Thermal flips of an SRAM cell near the loss of bistability

A symmetric SRAM cell holds a bit as the sign of the voltage difference between its two storage nodes. As the loop gain falls towards the retention limit, the two states approach each other and the barrier between them vanishes. The problems below derive the rate at which thermal noise carries the cell from one state to the other, and then compare two node capacitances.

Conventions. Node voltages V₁ and V₂ are measured from the balanced point, at which both inverters have equal input and output voltages. A prime on x, s, V₁ or V₂ is a time derivative; on U, f or τ it is a derivative with respect to x. Angle brackets are averages over the noise, δ(t) is the Dirac delta function, k_B T is the thermal energy, and k without a subscript is the flip rate. White noise η of strength D means ⟨η(t)η(t′)⟩ = 2D δ(t − t′).

PROBLEM 1. From two nodes to one mode

Each node has capacitance C to fixed potentials and output conductance g. An inverter with input voltage V sends the current −GV + κV³ into its output node, with G, κ > 0. This cubic law defines the model cell. Noise currents i₁ and i₂ enter the nodes. Find the equation of the differential mode x = (V₁ − V₂)/2.

Solution. The node equations are

C V₁′ = −gV₁ − GV₂ + κV₂³ + i₁
C V₂′ = −gV₂ − GV₁ + κV₁³ + i₂

Let s = (V₁ + V₂)/2, so that V₁ = s + x and V₂ = s − x. Half the difference and half the sum of the two equations give

C x′ = (G − g)x − κ(x³ + 3s²x) + (i₁ − i₂)/2
C s′ = −(G + g)s + κ(s³ + 3sx²) + (i₁ + i₂)/2

Without noise, s = 0 stays zero, whatever x does. Near the balanced point s decays at the rate (G + g)/C, which stays finite when G approaches g, while the linear rate of x goes to zero. The one-mode model sets s = 0 also in the presence of noise; this is a premise of everything that follows. Then

x′ = εx − bx³ + η(t)
ε = (G − g)/C,  b = κ/C,  η = (i₁ − i₂)/(2C)

For G > g the balanced point is unstable and the cell is bistable. The retention limit is G = g, or ε = 0.

PROBLEM 2. The noise strength

The noise currents are independent and white, with ⟨i₁(t)i₁(t′)⟩ = ⟨i₂(t)i₂(t′)⟩ = 2k_B T gₙ δ(t − t′). The noise conductance gₙ is taken as independent of the node voltages. Find D, and check it on a pair of uncoupled passive nodes.

Solution. The cross terms vanish, so the variances of the two currents add:

⟨η(t)η(t′)⟩ = [2k_B T gₙ + 2k_B T gₙ] δ(t − t′)/(4C²) = (k_B T gₙ/C²) δ(t − t′)

Comparison with 2D δ(t − t′) gives

D = k_B T gₙ/(2C²)

For the check, put G = 0, κ = 0 and gₙ = g. Then x′ = −(g/C)x + η, and the stationary variance is

⟨x²⟩ = ∫₀^∞ 2D exp(−2gt/C) dt = DC/g = k_B T/(2C)

With V₁ = x and V₂ = −x the two capacitors store the energy Cx². Its mean is k_B T/2, as the equipartition theorem requires for one quadratic degree of freedom in equilibrium.

PROBLEM 3. States, barrier and small fluctuations

Write the drift f(x) = εx − bx³ as −U′(x), for ε > 0. Find the stable states, the barrier, and the fluctuation about a state in the linear approximation.

Solution. With U(0) = 0,

U(x) = −εx²/2 + bx⁴/4

The drift vanishes at x = 0 and at x = ±x₀ with x₀ = √(ε/b) = √((G − g)/κ). The second derivative U″ = −ε + 3bx² equals −ε at x = 0 and 2ε at ±x₀. The balanced point is therefore the top of a barrier, and ±x₀ are the stored states. The barrier height is

U(0) − U(x₀) = ε²/(2b) − ε²/(4b) = ε²/(4b)

Here U has the dimension of voltage squared per time, the same as D. The dimensionless barrier is

B = ε²/(4bD) = C(G − g)²/(2κ gₙ k_B T)

In the scaled coordinate q = x/x₀ the potential becomes

U/D = φ(q) − B,  φ(q) = B(q² − 1)²

so φ is zero in the states and B at the top.

Near a state a small deviation y obeys y′ = −2εy + η. Its variance is

σ² = ∫₀^∞ 2D exp(−4εt) dt = D/(2ε)

Hence x₀²/σ² = 2ε²/(bD) = 8B. The barrier B thus measures the squared distance from a state to the balanced point in units of the noise spread.

PROBLEM 4. An integral for the mean time between states

Let τ(x) be the mean time that the mode, started at x, needs to reach +x₀ for the first time. Derive an equation for τ, solve it, and define the flip rate.

Solution. During a short time dt the mode moves by dx, with ⟨dx⟩ = f dt and ⟨dx²⟩ = 2D dt to first order in dt. The remaining mean time after the step, plus dt, equals the mean time before it:

τ(x) = dt + ⟨τ(x + dx)⟩ = dt + τ + fτ′ dt + Dτ″ dt

Therefore

Dτ″ − U′τ′ = −1,  τ(x₀) = 0

Multiplication by exp(−U/D)/D turns the left side into a derivative:

[exp(−U/D) τ′]′ = −exp(−U/D)/D

Place a reflecting wall at x = −L, where τ′ = 0, integrate from there, and let L go to infinity. The integral converges because U grows as x⁴:

τ′(y) = −(1/D) exp(U(y)/D) ∫₋∞^y exp(−U(z)/D) dz

A second integration, from −x₀ to x₀, gives the mean time from one state to the other. In the scaled coordinate its prefactor is x₀²/D = ε/(bD) = 4B/ε, and the constants B in the two exponents cancel:

τ = (4B/ε) ∫₋₁^1 exp(φ(q)) M(q) dq
M(q) = ∫₋∞^q exp(−φ(p)) dp

From here on τ without an argument denotes this time.

The equation of motion is of first order and its noise is white, so what happens after an arrival at a state is independent of the past. Reflection x → −x makes the return passage statistically identical to the outward one. Successive passages thus have independent durations with the same mean τ, and by the law of large numbers the number of passages per unit time tends to 1/τ. This defines the flip rate from one state:

k = 1/τ

PROBLEM 5. Symmetry removes the double integral

Show that τ is a product of two single integrals for every B > 0.

Solution. Let Z = ∫₋∞^∞ exp(−φ(p)) dp. Since φ is even, M(−q) is the integral from q to infinity, and hence

M(q) + M(−q) = Z

The factor exp(φ(q)) and the range from −1 to 1 are also even. Replacing M(q) by half the sum of M(q) and M(−q) leaves the integral unchanged:

τ = (4B/ε) (Z/2) H,  H = ∫₋₁^1 exp(φ(q)) dq

The factor Z/2 is the weight of one well, and H is the resistance of the barrier to passage. No large-barrier approximation has been made so far.

PROBLEM 6. The flip rate for a high barrier

Find the leading form of k for B → ∞ and its first correction.

Solution. For the barrier factor put q = u/√B. Since φ = B − 2Bq² + Bq⁴,

H = exp(B) B^(−1/2) ∫ exp(−2u² + u⁴/B) du,  −√B < u < √B

In this range u⁴/B ≤ u², so the integrand is at most exp(−u²). By dominated convergence the limit may be taken under the integral, which tends to √(π/2).

For the well factor take the half-line p > 0, which contributes Z/2 by symmetry, and put p = 1 + v/√B:

Z/2 = B^(−1/2) ∫ exp(−v²(2 + v/√B)²) dv,  v > −√B

Here 2 + v/√B ≥ 1, so exp(−v²) is again a bound, and the integral tends to √(π/4). Together,

ετ → 4B · √(π/4) · √(π/2) · exp(B)/B = √2 π exp(B)

The flip rate from one state is therefore

k ≃ [ε/(√2 π)] exp(−B) = [ε/(√2 π)] exp[−ε²/(4bD)]

where ≃ means that the ratio of the two sides tends to 1 as B → ∞.

For the correction, expand the integrands to order 1/B. At the top the added term is u⁴/B. Its average with the weight exp(−2u²) is 3/(16B). In the well the exponent is −4v² − 4v³/√B − v⁴/B. The cubic term averages to zero at first order. Its square contributes 8v⁶/B, and the quartic term contributes −v⁴/B. With the weight exp(−4v²) the averages are ⟨v⁶⟩ = 15/512 and ⟨v⁴⟩ = 3/64, which gives 15/(64B) − 3/(64B) = 3/(16B). The two corrections add:

ετ = √2 π exp(B) [1 + 3/(8B) + terms of order 1/B²]

The leading formula thus overestimates k by the fraction 3/(8B) to this order.

PROBLEM 7. Reaching the balanced point is half a flip

Someone counts a flip as soon as x first reaches zero. By what factor does the resulting rate differ from k?

Solution. The mean time τ₀ from −x₀ to 0 has the same integrand as τ, with the upper limit q = 0:

τ₀ = (4B/ε) ∫₋₁^0 exp(φ(q)) M(q) dq

For q < 0, M(q) equals Z/2 minus the integral of exp(−φ(p)) from q to 0. The Z/2 part gives τ/2. In the subtracted part φ(p) ≥ φ(q), because φ rises from −1 to 0. The product of exp(φ(q)) with the inner integral is therefore at most |q|, and its integral over q is at most 1/2. Hence

τ/2 − 2B/ε ≤ τ₀ ≤ τ/2

Since ετ grows as exp(B), the ratio τ₀/τ tends to 1/2. The count at the balanced point gives twice the flip rate: from x = 0 the mode is equally likely to reach either state first, so half of the arrivals there end in a return.

PROBLEM 8. Nodes of 0.05 fF and 1 fF at the same currents

Two model cells at 300 K differ in node capacitance alone. Their assumed parameters are g = 1 nA/V, G = 1.15 nA/V, κ = 4 nA/V³ and gₙ = 2 nA/V. Compare their flip rates, and the probability of a wrong bit after a hold time of 1 s.

Solution. The states lie at x₀ = √((G − g)/κ) = 194 mV in both cells, because C cancels. The other quantities scale as follows: ε and b as 1/C, D as 1/C², and B as C. The formulas of Problems 1, 2, 3 and 6 give:

Quantity | 0.05 fF nodes | 1 fF nodes
ε in s⁻¹ | 3.00 × 10⁶ | 1.50 × 10⁵
D in V²/s | 1660 | 4.14
σ in mV | 16.6 | 3.72
B | 17.0 | 340
k in s⁻¹ | 0.0286 | 1.20 × 10⁻¹⁴³

Both barriers exceed 10. For the smaller nodes, where the correction is larger, numerical evaluation of the two integrals in Problem 5 gives k = 0.0280 s⁻¹. The leading formula is higher by 2.4 percent.

For capacitances C₁ < C₂ at equal currents the ratio of the rates is

k(C₁)/k(C₂) = (C₂/C₁) exp[B(C₁)(C₂/C₁ − 1)]

Here its decimal logarithm is 141. Of this, the prefactor supplies 1.30, and the exponential supplies the rest.

For the bit error, describe the cell as a two-state process in which each state is left at the constant rate k. This is an added premise. The probability P of the wrong state obeys

dP/dt = k(1 − P) − kP,  P(0) = 0
P(t) = [1 − exp(−2kt)]/2

After 1 s the smaller nodes have P = 0.0278. For the larger nodes the inequality 1 − exp(−y) ≤ y gives P ≤ kt = 1.20 × 10⁻¹⁴³. These values belong to the model cells with the assumed parameters.

PROBLEM 9. The gain margin that each node needs

Now let G be adjustable, with g, κ, gₙ and T as in Problem 8. How large must the margin m = G − g be for a flip rate of 10⁻⁹ s⁻¹ at each of the two capacitances?

Solution. Write B = Am² with A = C/(2κ gₙ k_B T). Then m = √(B/A), and the rate formula becomes

k = √(B/A) exp(−B)/(√2 π C)

Taking the logarithm isolates B:

B − (1/2) ln B = ln[1/(√2 π C k √A)]

The left side increases for B > 1/2, so there is at most one solution in that range. A solution below 1/2 would contradict the high-barrier premise. The numerical solutions are

0.05 fF: B = 34.5, m = 0.214 nA/V
1 fF: B = 29.9, m = 0.0445 nA/V

Relative to g, the margins are 21.4 percent and 4.45 percent.

The smaller nodes need a margin larger by the factor 4.80. At equal B the margin scales as 1/√C, which accounts for a factor 4.47. The remaining factor 1.07 arises because the right side of the equation for B contains −(3/2) ln C: a smaller node moves faster, tries the barrier more often, and needs a higher B for the same rate.

The required margin m rises ever more steeply as the node capacitance C decreases. The curves show m from the rate formula for three target flip rates k, with κ = 4 nA/V³, gₙ = 2 nA/V and T = 300 K held fixed. A lower target rate shifts the curve upwards, and all three curves stay above the deterministic limit G = g.

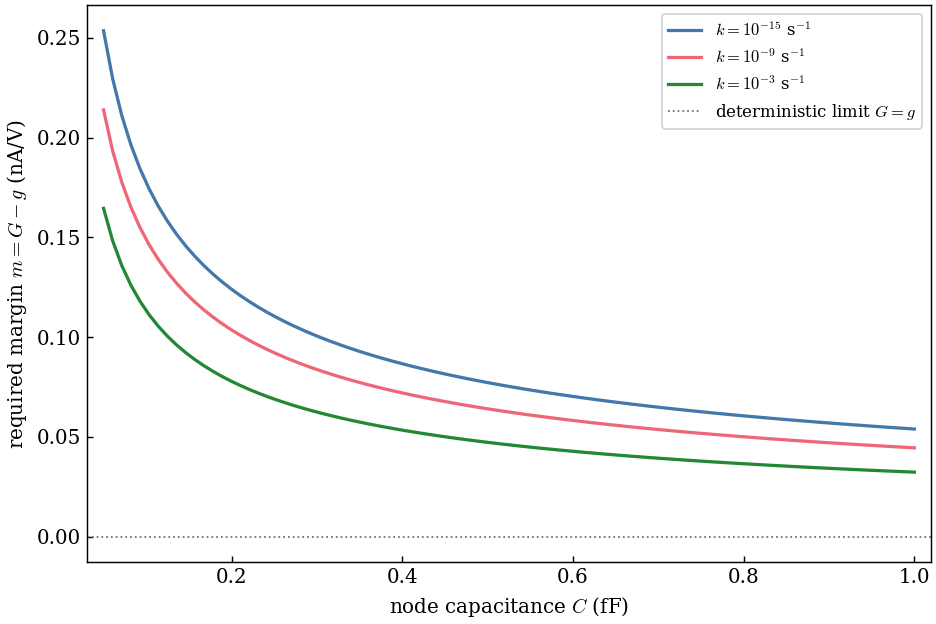

In this model a reduction of the node capacitance therefore moves the usable retention limit away from the deterministic limit G = g. The result rests on a symmetric cell, the cubic inverter law, s = 0, white noise of constant strength, and B much greater than 1.